# Maximum SiF₃ fraction in a well-mixed ion source

An intermediate fragment needs time to form, but given more time it breaks up in turn. Three species are enough to locate the best residence time: the feed A = SiF₄, the intermediate B = SiF₃ and the product C = SiF₂.

## Model

Pure SiF₄ enters a well-mixed volume $V$ at $Q$ molecules per second. Every species leaves with the same residence time $\tau$. Electron impact removes one fluorine atom per step:

$$\mathrm{SiF_4}\xrightarrow{k_1}\mathrm{SiF_3}\xrightarrow{k_2}\mathrm{SiF_2},\qquad k_i=n_eK_i .$$

The electron density $n_e$ and the rate coefficients $K_i$ are held fixed as $\tau$ varies. The model contains no ionisation losses, recombination or wall reactions.

Silicon is conserved, so the steady density of silicon-bearing molecules is $n_0=Q\tau/V$. Let $a$, $b$ and $c$ be the densities of A, B and C divided by $n_0$; free fluorine is not counted.

## Closed-form solution

In the steady state, gain equals loss for each species:

$$\frac{1}{\tau}=\left(k_1+\frac1\tau\right)a,\qquad k_1a=\left(k_2+\frac1\tau\right)b,\qquad k_2b=\frac{c}{\tau}.$$

Solving in order gives

$$a=\frac{1}{1+k_1\tau},\qquad b=\frac{k_1\tau}{(1+k_1\tau)(1+k_2\tau)},\qquad c=k_2\tau\,b .$$

To find the peak of $b$, expand its reciprocal and complete the square:

$$\frac1b=1+\frac{k_2}{k_1}+\frac{1}{k_1\tau}+k_2\tau=\left(1+\sqrt{\frac{k_2}{k_1}}\right)^2+\left(\frac{1}{\sqrt{k_1\tau}}-\sqrt{k_2\tau}\right)^2 .$$

The first square is independent of $\tau$, and the second vanishes at $k_1k_2\tau^2=1$. The maximum is therefore

$$\boxed{\tau_*=\frac{1}{\sqrt{k_1k_2}},\qquad b_{\max}=\frac{1}{\left(1+\sqrt{k_2/k_1}\right)^2}}$$

With $s=\sqrt{k_2/k_1}$ and $u=\tau/\tau_*$, the reciprocal becomes $1/b=1+s^2+s(u+1/u)$. Overshooting or undershooting $\tau_*$ by the same factor thus costs the same yield.

## Numbers

Assume $n_e$ = 10¹¹ cm⁻³, $K_1$ = 10⁻⁹ cm³/s and $K_2$ = 4 × 10⁻⁹ cm³/s. These are model parameters, and the results below belong to the model. The rates are $k_1$ = 100 s⁻¹ and $k_2$ = 400 s⁻¹.

| $u$ | $\tau$ (ms) | SiF₄, $a$ | SiF₃, $b$ | SiF₂, $c$ |
|---|---|---|---|---|
| 1/2 | 2.50 | 0.800 | 0.100 | 0.100 |
| 1 | 5 | 0.667 | 0.111 | 0.222 |
| 2 | 10 | 0.500 | 0.100 | 0.400 |

Halving or doubling the residence time retains 90% of the peak fraction.

## Comparison with the general statement

Maximising $b$ numerically from the three balances gives 5.00 ms and a fraction of 0.111. The boxed formulas give the same values, 5 ms and 0.111.

The derivation used no property specific to silicon fluorides. It holds for any irreversible first-order chain A → B → C at steady state, with pure A feed, constant rates and a common residence time in a well-mixed volume. Continuing the chain to SiF and Si changes neither $n_0$ nor the first two balances, so the peak stays the same.

For source tuning, the SiF₃ outflow is $Vn_0b/\tau=Qb$, which at fixed feed also peaks at $\tau_*$. Since $k_2/k_1=K_2/K_1$, the electron density moves the peak without changing its height. Doubling $n_e$ at fixed $K_i$ shortens $\tau_*$ to 2.50 ms and leaves $b_{\max}$ at 0.111. Raising the peak requires a smaller ratio $K_2/K_1$.

The SiF₃ fraction $b$ is plotted against $\tau$ for the assumed parameters, for doubled $n_e$ and for $K_2$ lowered to equal $K_1$, with $K_1$ = 10⁻⁹ cm³/s throughout. On the logarithmic time axis each curve is symmetric about its peak, and doubling $n_e$ only slides the curve to shorter times. Lowering $K_2$ to $K_1$ at the original $n_e$ raises the peak from 0.111 to 1/4 and moves it from 5 ms to 10 ms.

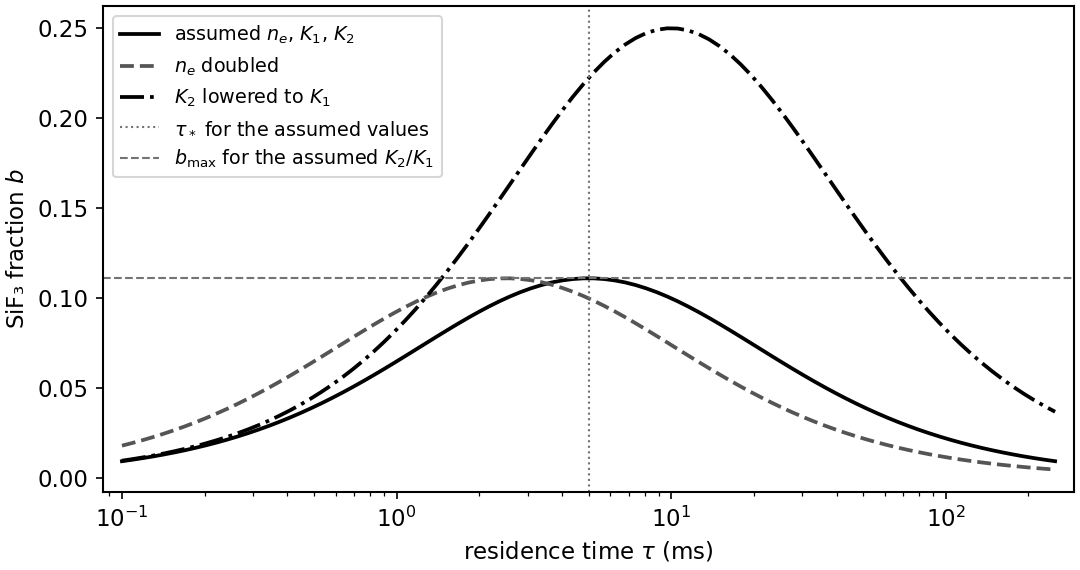

